Invariance of extended multistate perturbation theory and its derivative coupling

1. Two ways to choose the zeroth order

Let H be the electronic Hamiltonian at fixed nuclear positions, acting in a finite space of real wavefunctions. Choose n orthonormal reference states |M⟩ and collect them in a row Φ. The operator P projects on their span, and Q = 1 − P projects on the remaining, external states, a set shared by all reference states. Matrices are written row by row, ᵀ marks the transpose, and a number added to a matrix stands for that number times the unit matrix.

Let F be a Fock operator built from the one-particle density averaged over the reference states with equal weights. Each element of that density has the form (1/n) Σ_M ⟨M|O|M⟩ = (1/n) Tr(PO), with O a one-particle operator. The density, and with it F, therefore depends on P and not on the basis chosen within P.

Write h, B and h_Q for the matrices of PHP, QHP and QHQ, and f and g for those of PFP and QFQ. The extended scheme takes

H₀ = PFP + QFQ

and counts H − H₀ as first order. Thus B, h − f and h_Q − g are of first order.

Give each reference state an admixture of external states, with the amplitudes as one column of a matrix T. The span of the corrected states is mapped into itself by H if B + h_Q T = T(h + BᵀT), and H then acts in this span as h + BᵀT. The first-order part of the condition is

gT − Tf = −B.   (1)

We require that no eigenvalue of g equal an eigenvalue of f. In bases that diagonalise both, (1) reads (g_α − f_M)T_αM = −B_αM, so it has one and only one solution. The symmetrised second-order effective Hamiltonian is defined as

Heff = h + K,   K = ½(BᵀT + TᵀB).   (2)

Its eigenvalues E_I are the energies of the scheme, and its real orthonormal eigenvectors are called u_I.

The diagonal scheme takes H₀ = Σ_M |M⟩F_MM⟨M| + QFQ instead. It uses the same two equations, with the off-diagonal elements of f deleted in (1).

Predict: what is the smallest number of states for which the two schemes can differ?

Three. With one reference state, f has no off-diagonal element to delete, and with no external state, K vanishes. The two eigenvalues of f must also differ, since otherwise f is diagonal in every basis. A conical intersection further needs two nuclear coordinates, because a real symmetric 2 × 2 matrix is degenerate when two conditions hold: equal diagonal elements and a zero off-diagonal element.

2. The three-state model

The model stands for a silicon defect in which two neighbouring dangling bonds hold two electrons. The reference space is spanned by a covalent state |a⟩ and an ionic state |b⟩, and |c⟩ is the external state. These three orthonormal states are taken as independent of geometry until section 9. The dimensionless coordinates x and y describe the pyramidalisation of one atom and the twist about the axis joining the two. In the order a, b, c we assume

H = [[κx, λy, 0], [λy, −κx, v], [0, v, ε]],
F = diag(−δ, δ, Δ).   (3)

The assumed parameters are κ = 2 eV, λ = 1 eV, v = 2 eV, δ = 2 eV and Δ = 10 eV. The element ε enters neither (1) nor (2) and needs no value. All results below are those of this model and not of a real defect.

Two families of matrices organise the algebra:

Z(α) = [[cos α, sin α], [sin α, −cos α]],
W(θ) = [[cos θ, −sin θ], [sin θ, cos θ]].

Multiplying out gives

W(θ)ᵀ Z(α) W(θ) = Z(α − 2θ).   (4)

Since Z(0) = diag(1, −1), the columns of W(α/2) are the eigenvectors of Z(α), with eigenvalues +1 and −1.

Put κx = ρ cos φ and λy = ρ sin φ, with ρ ≥ 0. Then h = ρZ(φ), and the reference energies ±ρ form a double cone with its apex at the origin. We call this point the reference crossing.

In the basis a, b we have B = (0, v), f = diag(−δ, δ) and g = Δ. Equations (1) and (2) give

T = (0, −t),   K = diag(0, −s),
t = v/(Δ − δ),   s = v²/(Δ − δ).   (5)

The values are t = 0.250 and s = 0.500 eV.

Predict: the correction lowers the ionic state by s. Does this remove the intersection or move it?

It moves it, because the two conditions for degeneracy can still be met. Define R ≥ 0 and χ by κx + s/2 = R cos χ and λy = R sin χ. Then

Heff = [[κx, λy], [λy, −κx − s]] = −s/2 + RZ(χ),
E₊ = −s/2 + R,   E₋ = −s/2 − R.   (6)

The corrected crossing, R = 0, lies at y = 0 and x = −s/(2κ) = −0.125. At the reference crossing the gap E₊ − E₋ equals s, and both energies are smooth there because R > 0.

3. Rotating the reference states

Now repeat the calculation in the basis ΦW(θ), whose members are

|1⟩ = cos θ |a⟩ + sin θ |b⟩,
|2⟩ = −sin θ |a⟩ + cos θ |b⟩.

A subscript W marks matrices in a rotated basis. With C = cos 2θ and S = sin 2θ,

f_W = [[−δC, δS], [δS, δC]],
B_W = (v sin θ, v cos θ).   (7)

The off-diagonal element δS couples the two amplitudes in (1):

(Δ + δC)T₁ − δS T₂ = −v sin θ,
−δS T₁ + (Δ − δC)T₂ = −v cos θ.

Predict: the diagonal coefficients now depend on θ. Will the solution contain denominators that depend on θ?

It will not. Try (T₁, T₂) = −t(sin θ, cos θ). Because C sin θ − S cos θ = −sin θ, the first left-hand side becomes −t(Δ − δ) sin θ. Because S sin θ + C cos θ = cos θ, the second becomes −t(Δ − δ) cos θ. Both equations hold, since t(Δ − δ) = v. Equation (2) then gives

K_W = −s [[sin²θ, sin θ cos θ], [sin θ cos θ, cos²θ]].   (8)

This is WᵀKW, with eigenvalues 0 and −s at every θ. Since h_W = WᵀhW as well, the energies are those of (6).

4. Deleting the off-diagonal element

Drop δS from the two amplitude equations. With D₁ = Δ + δC and D₂ = Δ − δC, the diagonal scheme (subscript d) gives

T_d = −v(sin θ/D₁, cos θ/D₂).   (9)

The diagonal elements of its correction K_d are −v² sin²θ/D₁ and −v² cos²θ/D₂. The off-diagonal element is −½v² sin θ cos θ (1/D₁ + 1/D₂).

To compare with (5), turn the result back to the basis a, b. Using D₁D₂ = Δ² − δ²C², one finds T_d Wᵀ = v(δSC, −Δ − δC²)/(Δ² − δ²C²), and so

W K_d Wᵀ = [v²/(Δ² − δ²C²)] × [[0, δSC/2], [δSC/2, −Δ − δC²]].   (10)

An invariant scheme would return diag(0, −s) for every θ. Equation (10) does so when S = 0, where nothing was deleted, but at θ = π/4 it returns diag(0, −v²/Δ). The diagonal scheme is therefore not defined until a basis is specified. We specify the eigenstates of h, which by (4) means θ = φ/2.

Take the point x = 0.05, y = 0.1, where ρ = 0.141 eV. The effective Hamiltonians, in eV, are as follows.

Extended scheme, basis a, b:
[[0.100, 0.100], [0.100, -0.600]]

Extended scheme, eigenstates of h:
[[0.068, -0.177], [-0.177, -0.568]]

Diagonal scheme, eigenstates of h:
[[0.090, -0.144], [-0.144, -0.539]]

The first two share the eigenvalues -0.614 eV and 0.114 eV. The third has -0.571 eV and 0.122 eV.

Predict: approach the reference crossing along a straight line, so that ρ → 0 at fixed φ. Does the gap of the diagonal scheme tend to the same value along every line?

It does not. The matrix h vanishes in the limit, but its eigenvectors keep the angle θ = φ/2. What remains is (10), whose eigenvalues differ by

gap = v² √[(Δ + δC²)² + δ²S²C²]/(Δ² − δ²C²),   (11)

where now C = cos φ and S = sin φ.

Direction φ | Extended gap (eV) | Diagonal gap (eV)
0 | 0.500 | 0.500
π/4 | 0.500 | 0.451
π/2 | 0.500 | 0.400

The limits along the x axis and the y axis differ by v²δ/[Δ(Δ − δ)] = 0.100 eV. The diagonal scheme thus has a discontinuous gap at a geometry where the Hamiltonian (3) is smooth. The difference vanishes for δ = 0, as the counting in section 1 requires.

5. The general invariance

Take any number of reference and external states, and any orthogonal n × n matrix W. Replacing Φ by ΦW leaves P, Q and F unchanged. Hence g is unchanged, while h_W = WᵀhW, f_W = WᵀfW and B_W = BW.

Predict: which amplitude matrix solves (1) in the new basis?

Multiply (1) on the right by W and insert WWᵀ = 1 between T and f:

g(TW) − (TW)(WᵀfW) = −BW.

This is the amplitude equation of the new basis. Its solution is unique, so T_W = TW. Then B_Wᵀ T_W = WᵀBᵀTW, and (2) gives

Heff_W = Wᵀ Heff W.   (12)

The energies are unchanged, the eigenvectors become w_I = Wᵀu_I, and the states Ψ_I = Φu_I = (ΦW)w_I are the same states as before.

The model agrees term by term: the solution −t(sin θ, cos θ) of section 3 is (0, −t)W, and (8) is the second-order part of (12). For the diagonal scheme the proof would need the diagonal part of WᵀfW to equal Wᵀ times the diagonal part of f times W. Equation (7) violates this whenever δS ≠ 0, and (10) is an explicit counterexample to invariance.

6. The general coupling

Let a prime denote the derivative with respect to one nuclear coordinate, and let the reference states and Heff be differentiable. For I ≠ J and E_I ≠ E_J, define the derivative coupling d_IJ = ⟨Ψ_I|Ψ_J′⟩. Define also the reference coupling matrix d_ref, with elements ⟨M|N′⟩. It is antisymmetric, because the derivative of ⟨M|N⟩ vanishes.

Both factors of Ψ_J = Φu_J depend on geometry, so

d_IJ = u_Iᵀu_J′ + u_Iᵀ d_ref u_J.

Differentiate Heff u_J = E_J u_J and multiply on the left by u_Iᵀ. The term containing E_J′ drops out by orthogonality, leaving u_Iᵀ Heff′ u_J = (E_J − E_I) u_Iᵀu_J′. Therefore

d_IJ = u_Iᵀ Heff′ u_J/(E_J − E_I) + u_Iᵀ d_ref u_J.   (13)

Call the first part the mixing term and the second the reference term.

Predict: if W depends on geometry, is each term invariant separately?

Neither is, in general. Put A = W′Wᵀ, which is antisymmetric because WWᵀ = 1. Differentiating (12) and the row ΦW gives

W (Heff_W)′ Wᵀ = Heff′ + Heff A − A Heff,
W d_ref,W Wᵀ = d_ref + A.   (14)

Between u_Iᵀ and u_J, the commutator in the first line yields (E_I − E_J) u_IᵀAu_J. The mixing term therefore changes by −u_IᵀAu_J, while the reference term changes by +u_IᵀAu_J. Their sum is invariant. The argument uses (12), so it is a property of the extended scheme.

7. The coupling in the model

Take I as the lower state and J as the upper one, so that E_J − E_I = 2R, and write d for their coupling. Fix the signs by u₊ = (cos(χ/2), sin(χ/2)) and u₋ = (−sin(χ/2), cos(χ/2)), read as columns.

In the basis a, b the reference term is zero. From (6), Heff′ = R′Z(χ) + Rχ′Z(χ + π/2). By (4), the element of Z(χ) between u₋ and u₊ is 0, and that of Z(χ + π/2) is 1. Equation (13) gives d = χ′/2, with the dimensionless components

d_x = −κλy/(2R²),
d_y = λ(κx + s/2)/(2R²).   (15)

Now use the eigenstates of h. They turn with geometry according to |1⟩′ = (φ′/2)|2⟩ and |2⟩′ = −(φ′/2)|1⟩. Thus d_ref = (φ′/2)L, where L = [[0, −1], [1, 0]].

Predict: the gradient of φ diverges at the reference crossing, yet (15) is finite there. What must the mixing term do?

It must diverge with the opposite sign. By (4) and (12), Heff_W = −s/2 + RZ(χ − φ), so the calculation just made applies with χ − φ in place of χ. Since L turns w₊ into w₋, the element of L between w₋ and w₊ is 1. Hence

mixing term = (χ′ − φ′)/2,
reference term = φ′/2.   (16)

The sum is χ′/2 again, and the two shifts are those of (14) with A = (φ′/2)L. On the half-line y = 0, x > 0, the twist component has the reference term λ/(2κx) and the total d_y = λ/(2κx + s).

Predict: does the same cancellation occur in the diagonal scheme?

Write its states in the basis a, b, where they are the eigenvectors of h + W K_d Wᵀ. To first order in y at fixed x > 0, we have C² = 1 and SC = λy/(κx). By (10), the diagonal elements then differ by 2κx + s, and the off-diagonal element is λy[1 + sδ/(2(Δ + δ)κx)]. To this order the eigenvectors turn through an angle equal to the off-diagonal element divided by that difference. On the half-line, therefore,

d_y (diagonal scheme) = [λ/(2κx + s)] × [1 + sδ/(2(Δ + δ)κx)].   (17)

A pole proportional to 1/x survives, although the gap along this line tends to s and not to zero. In the table, the three middle columns belong to the extended scheme, in the eigenstates of h.

x | Mixing term | Reference term | Sum | Diagonal scheme
0.1 | -1.389 | 2.500 | 1.111 | 1.343
0.01 | -23.148 | 25.000 | 1.852 | 5.710
0.001 | -248.016 | 250.000 | 1.984 | 43.320

As x → 0, the sum tends to λ/s = 2.000.

The pyramidalisation x is varied in the figure along the half-line y = 0, with the parameters of section 2, and the contributions to d_y in the eigenstates of h are drawn on logarithmic axes, the mixing term with its sign reversed. As x decreases, the reference and mixing terms both grow in magnitude as 1/x, but their poles cancel and the sum levels off at λ/s. The coupling (17) of the diagonal scheme follows the sum at large x, is twice as large at x = sδ/[2(Δ + δ)κ] = 0.021, and keeps rising towards the reference crossing.

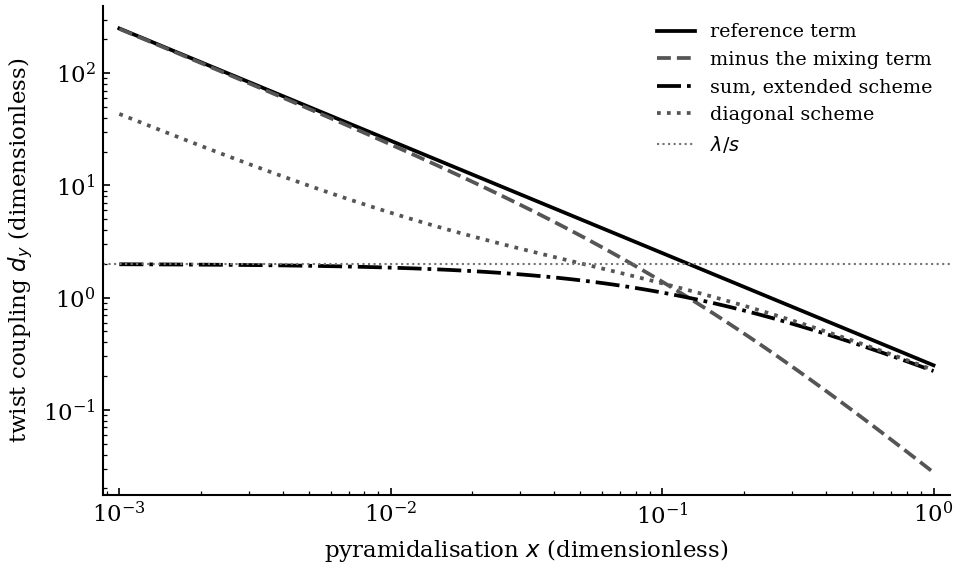

8. Going round the crossings

Integrate the coupling of the extended scheme along a closed path that runs once anticlockwise in the plane of κx and λy and avoids both crossings. The angle φ gains 2π if the path encloses the reference crossing, and otherwise returns to its starting value. The angle χ behaves in the same way with respect to the corrected crossing.

Predict: what does each term of (16) contribute on a small loop round the reference crossing?

The reference term gives π and the mixing term gives −π. The three ways of enclosing a crossing are:

Crossing enclosed | Mixing term | Reference term | Sum
reference alone | −π | π | 0
corrected alone | π | 0 | π
both | 0 | π | π

The sum is π just when the corrected crossing is enclosed. In that case χ/2 advances by π, and the continuously followed states Ψ₊ and Ψ₋ return with reversed signs. Either term of (16) taken alone would assign a sign change to the loop round the reference crossing, on which these states return unchanged.

9. Adding the first-order wavefunctions

The states in (13) lie within the reference space. One may instead use (Φ + Ξ)u_I, where the row Ξ holds the first-order functions Σ_α |α⟩T_αM, with α running over the external states. A bracket of two rows denotes the matrix of overlaps of their members.

Since ⟨Φ|Ξ⟩ = 0 at every geometry, ⟨Φ|Ξ′⟩ = −⟨Φ′|Ξ⟩. The terms of the coupling that are linear in Ξ therefore add to (13) the quantity

u_Iᵀ G u_J,   G = ⟨Ξ|Φ′⟩ − ⟨Φ′|Ξ⟩.   (18)

Predict: does this addition spoil the invariance?

It does not. Because T_W = TW, the row Ξ becomes ΞW. Every term containing W′ is multiplied by ⟨Ξ|Φ⟩ or its transpose, and these vanish. So G becomes WᵀGW, and (18) is invariant on its own. The coupling is invariant whether this term is included or omitted.

The matrix G vanishes if Φ′ has no external component, as in the model so far. To make it nonzero, keep the matrices (3) but let the basis turn with the twist:

∂|a⟩/∂y = η|c⟩,   ∂|c⟩/∂y = −η|a⟩,

with |b⟩ fixed and an assumed rate η = 0.2. Heff is unchanged, and d_ref in the basis a, b is still zero. With Ξ = (0, −t|c⟩), equation (18) gives G = −tηL for the twist. The addition to d_y is −tη = −0.0500, with no gap in its denominator. At x = 0.1, y = 0, it changes the coupling from 1.111 to 1.061.

For a direct check, put |β⟩ = |b⟩ − t|c⟩. The corrected upper state is cos(χ/2)|a⟩ + sin(χ/2)|β⟩, and the lower one is −sin(χ/2)|a⟩ + cos(χ/2)|β⟩. Differentiating the upper state with respect to y and projecting on the lower gives

(χ′/2)[1 + t² cos²(χ/2)] − tη.   (19)

The part independent of t is (13), and the part linear in t is (18). The t² term arises because |β⟩ has the squared norm 1 + t². Normalising |β⟩ makes the two states orthonormal and turns (19) into

d_y = χ′/2 − tη/√(1 + t²),

in which the added term is −0.0485. This term is constant and d_x is unchanged, so the addition integrates to zero round any closed path and the sums in section 8 keep their values.